Dear colleague,

A void at the end of a narrow copper finger draws its growth from the tension in the wide plate behind it, and the finger limits how fast. With no current flowing, the growth rate is

$$\frac{dV}{dt}=\frac{h\,\kappa\,(s_0/B)}{L/w+\dfrac{1}{\pi}\ln\dfrac{4R}{w}} .$$

Here $L$ and $w$ are the length and width of the finger, $h$ is the common thickness of finger and plate, $s_0$ is the tension held in the plate on a half-circle of radius $R$ about the finger mouth, $\kappa$ is the stress diffusivity and $B$ the modulus defined below. I derive this first, then bound the error of its geometrical approximations, and finally put in numbers.

## Premises

Tension counts as positive, and $\sigma$ is the hydrostatic stress. The plate fills $y>0$ with its straight edge on $y=0$. The finger fills $-L<y<0$, $|x|<w/2$. I assume the following.

1. Stress and flux do not vary through the thickness, and no atoms cross the top, the bottom or the side walls.
2. The surroundings are rigid and adhere to the metal, so each element keeps its shape and volume. They supply the tractions that balance stress gradients.
3. The void has a flat face across the whole finger at $y=-L$. Surface energy is left out, so $\sigma=0$ there.
4. On the half-circle $x^2+y^2=R^2$, $y>0$, the tension is $s_0$, with $R\gg w$.
5. The stress is quasi-steady: transients have decayed, and $L$ changes slowly enough for the field to follow it.
6. Strains are small, and the effective atomic diffusivity $D$ and the temperature $T$ are uniform.

## From atoms to stress

Inserting an atom of volume $\Omega$ into metal under tension $\sigma$ releases the work $\Omega\sigma$. The chemical potential is therefore $\mu=\mu_0-\Omega\sigma$. With $1/\Omega$ atoms per volume, the flux down the gradient of $\mu$ is

$$\mathbf J=-\frac{D}{\Omega k_BT}\nabla\mu=\frac{D}{k_BT}\nabla\sigma .$$

Atoms move towards higher tension, so they leave the void face and enter the plate. That is why the void grows.

Now let an element lose a fraction $\delta$ of its atoms, equally from all three directions. Its total strain stays zero by premise 2, so the remaining lattice stretches elastically by $\delta/3$ along each axis. In a cubic crystal this produces the stress

$$\sigma=(C_{11}+2C_{12})\frac{\delta}{3}=B\delta,\qquad B=\frac{C_{11}+2C_{12}}{3}.$$

The stretch is equal in all directions, so the orientation of the grain does not enter. If $N$ is the number of atoms per volume, then $\Omega\,dN=-d\sigma/B$. Conservation, $\partial N/\partial t=-\nabla\cdot\mathbf J$, becomes

$$\frac{\partial\sigma}{\partial t}=B\Omega\,\nabla\cdot\mathbf J=\kappa\nabla^2\sigma,\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

By premise 5 the left side is dropped, which leaves $\nabla^2\sigma=0$ in two dimensions, with zero normal derivative on the walls.

Each atom that leaves the void face adds $\Omega$ to the void. Since $\Omega\mathbf J=(\kappa/B)\nabla\sigma$,

$$\frac{dV}{dt}=\frac{h\kappa}{B}\,Q,\qquad Q=\int\frac{\partial\sigma}{\partial y}\,dx .$$

The integral runs across the finger. Laplace's equation and the closed walls make $Q$ the same at every cross-section, and equal to the outward flux of $\nabla\sigma$ through the half-circle. What remains is to find $Q$ for a given $s_0$. I call $\rho=s_0/Q$ the resistance. It is a pure number, a count of squares.

## The finger

Take the stress to be uniform across the mouth, with value $\sigma_m$. The finger then has uniform stress at both ends and closed sides, so its solution is linear:

$$\sigma=\sigma_m\left(1+\frac{y}{L}\right),\qquad Q=\frac{w}{L}\,\sigma_m .$$

The finger contributes $L/w$ squares.

## The plate

Write $a=w/2$ and introduce elliptic coordinates through $x+iy=a\cosh(u+iv)$, that is

$$x=a\cosh u\cos v,\qquad y=a\sinh u\sin v,\qquad u\ge0,\quad 0\le v\le\pi .$$

These cover the half-plane. The mouth is the line $u=0$, and the two parts of the closed edge are $v=0$ and $v=\pi$. Because $u$ is the real part of an analytic function of $x+iy$, it is harmonic. It does not depend on $v$, so its normal derivative on the closed edge vanishes. The field

$$\sigma=\sigma_m+c\,u$$

thus meets every condition at the edge and the mouth.

The constant $c$ follows from the half-circle. There $u$ runs from $\operatorname{arcosh}(R/a)$ on the edge to $\operatorname{arsinh}(R/a)$ on the axis of the finger. Written as logarithms, these limits are

$$\ln\frac{R+\sqrt{R^2-a^2}}{a}\;<\;\ln\frac{2R}{a}\;<\;\ln\frac{R+\sqrt{R^2+a^2}}{a}.$$

Their difference tends to zero as $a/R\to0$. To leading order the half-circle is therefore the line $u=\ln(2R/a)=\ln(4R/w)$, and

$$c=\frac{s_0-\sigma_m}{\ln(4R/w)} .$$

For the flux, set $x=a\cos v$ on the mouth. Near $u=0$ one has $y\approx a u\sin v$, so $\partial u/\partial y=1/(a\sin v)=1/\sqrt{a^2-x^2}$. Hence

$$Q=c\int_{-a}^{a}\frac{dx}{\sqrt{a^2-x^2}}=\pi c=\frac{\pi\,(s_0-\sigma_m)}{\ln(4R/w)} .$$

The plate contributes $\ln(4R/w)/\pi$ squares.

## Joining the two

The same $Q$ passes through both parts. Adding the two stress drops gives

$$s_0=\sigma_m+(s_0-\sigma_m)=Q\left[\frac{L}{w}+\frac1\pi\ln\frac{4R}{w}\right].$$

Inserting this $Q$ into $dV/dt=h\kappa Q/B$ yields the formula at the head of this letter. The mouth stress is

$$\sigma_m=s_0\,\frac{L/w}{L/w+\ln(4R/w)/\pi}.$$

Two consequences matter for your layouts. First, the logarithm is positive, so

$$\frac{dV}{dt}<h\kappa\,\frac{s_0}{B}\,\frac{w}{L}.$$

This is the flux limit set by the finger, whatever the value of $R$ within the premises. Second, doubling $R$ at fixed $s_0$ adds $\ln 2/\pi$ squares and so lowers the rate by a smaller fraction than it would for a shorter finger of the same width.

## What the geometrical approximations cost

Joining the two fields matched the stress and the total flux at the mouth, but not the flux at each point. The plate field has a flux that peaks at the corners, while the finger field has a uniform one. Two inequalities enclose the resistance $\rho$ of the true field, which I now call $\sigma$.

Green's theorem gives $\int|\nabla\sigma|^2dA=s_0Q$ over finger and half-disc, since $\sigma=0$ on the void face and the walls are closed.

**From below.** Let $\tau$ be any continuous trial stress with the right values on the void face and the half-circle. The difference $\eta=\tau-\sigma$ vanishes on both, so $\int\nabla\sigma\cdot\nabla\eta\,dA=0$ and

$$\int|\nabla\tau|^2dA\ \ge\ s_0Q .$$

In the finger I choose the linear field. In the plate I choose $\tau=\sigma_m+(s_0-\sigma_m)u/U$ up to $u=U=\operatorname{arcosh}(2R/w)$, and $\tau=s_0$ beyond. The half-ellipse $u=U$ has its long semi-axis equal to $R$ and lies within the half-disc. Since $\int|\nabla u|^2dA=\int\!\!\int du\,dv=\pi U$, the trial integral is

$$\sigma_m^2\,\frac{w}{L}+(s_0-\sigma_m)^2\,\frac{\pi}{U}.$$

Its minimum over $\sigma_m$ is $s_0^2/(L/w+U/\pi)$. Therefore

$$\rho\ \ge\ \frac Lw+\frac1\pi\operatorname{arcosh}\frac{2R}{w}.$$

**From above.** Let $\mathbf q$ be any divergence-free flow with closed walls and the same total $Q$. The difference $\mathbf p=\mathbf q-\nabla\sigma$ carries no net flow through either end, and $\sigma$ is constant on each end, so $\int\mathbf p\cdot\nabla\sigma\,dA=0$. Hence

$$\int|\mathbf q|^2dA\ \ge\ s_0Q=\rho\,Q^2 .$$

I choose the uniform flow $Q/w$ in the finger, which contributes $Q^2L/w$. In the plate I choose $\mathbf q=\nabla\varphi$, where $\varphi$ vanishes on the half-circle and $\partial\varphi/\partial y=Q/w$ on the mouth. A source at $x'$ on the edge and its image at $R^2/x'$ give, on the mouth,

$$\varphi(x)=\frac{Q}{\pi w}\int_{-w/2}^{w/2}\ln\frac{R\,|x-x'|}{R^2-xx'}\,dx' .$$

The plate integral is $-(Q/w)\int\varphi\,dx$. With angle brackets for the average over $x$ and $x'$ on the mouth, it equals

$$\frac{Q^2}{\pi}\Big[\ln R-\langle\ln|x-x'|\rangle+\Big\langle\ln\Big(1-\frac{xx'}{R^2}\Big)\Big\rangle\Big].$$

The separation $|x-x'|=wt$ has the probability density $2(1-t)$ on $0<t<1$, so

$$\langle\ln|x-x'|\rangle=\ln w+\int_0^1 2(1-t)\ln t\,dt=\ln w-\frac32 .$$

The last average is at most zero, because $\ln(1-z)\le-z$ and $\langle xx'\rangle=0$. Therefore

$$\rho\ \le\ \frac Lw+\frac1\pi\left(\ln\frac Rw+\frac32\right).$$

Both bounds hold for any $R>w/2$.

## Your finger in numbers

The copper finger is 100 nm wide and 1 µm long, and it meets the middle of one edge of a square plate of side 10 µm. I place the half-circle at half that side, $R=$ 5 µm, so that it fits in the plate.

The compiled room-temperature values listed by Blaschke, $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa, give $B=$ 137 GPa. The remaining inputs are assumed: thickness $h=$ 200 nm, tension $s_0=$ 300 MPa and stress diffusivity $\kappa=$ 100 nm²/s. The rates below are therefore those of this model.

| Quantity | Value |
|---|---|
| Finger, $L/w$ | 10 squares |
| Plate, $\ln(4R/w)/\pi$ | 1.69 squares |
| Total resistance | 11.69 squares |
| Bounds on the true resistance | 11.69 to 11.72 squares |
| Mouth stress $\sigma_m$ | 257 MPa |
| Growth rate $dV/dt$ | 3.75 nm³/s |

The two bounds differ by 0.31 percent, which limits the error from the geometrical approximations. The finger takes 85.6 percent of the stress drop.

Dividing the rate by $wh$ gives the speed of the void face. At constant speed it would advance 16.2 nm in a day. During the plate's diffusion time $R^2/\kappa$ it would advance by 4.7 percent of $L$, so over that interval the finger length changes by less than a tenth, in line with premise 5.

Had the same void face lain at the mouth, with $L=0$ and the same $s_0$, the formula would give a rate 6.93 times as large. That factor is the protection the finger provides in this model.

As the finger gets shorter, the growth rate falls ever further below the finger limit and levels off towards its value at $L=0$. The curves show both rates against $L$, with $w=$ 100 nm, $R=$ 5 µm, $h=$ 200 nm, $s_0=$ 300 MPa, $\kappa=$ 100 nm²/s and $B=$ 137 GPa held fixed. For long fingers the two curves draw together, because the plate then adds only a small part of the resistance.

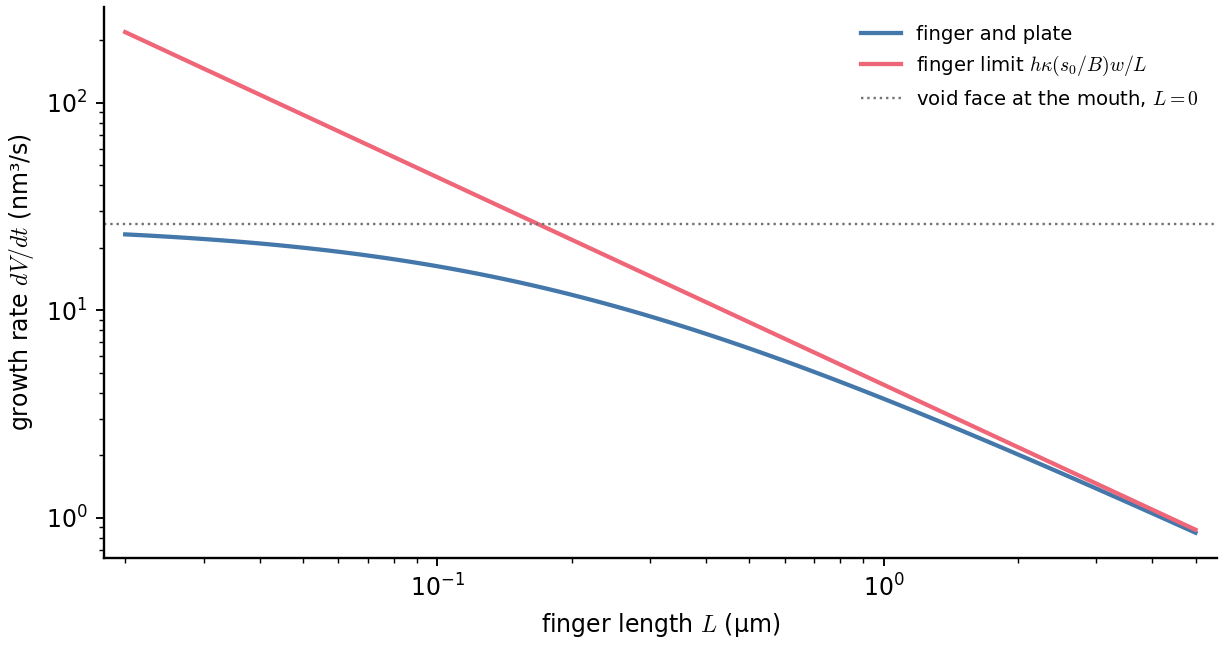

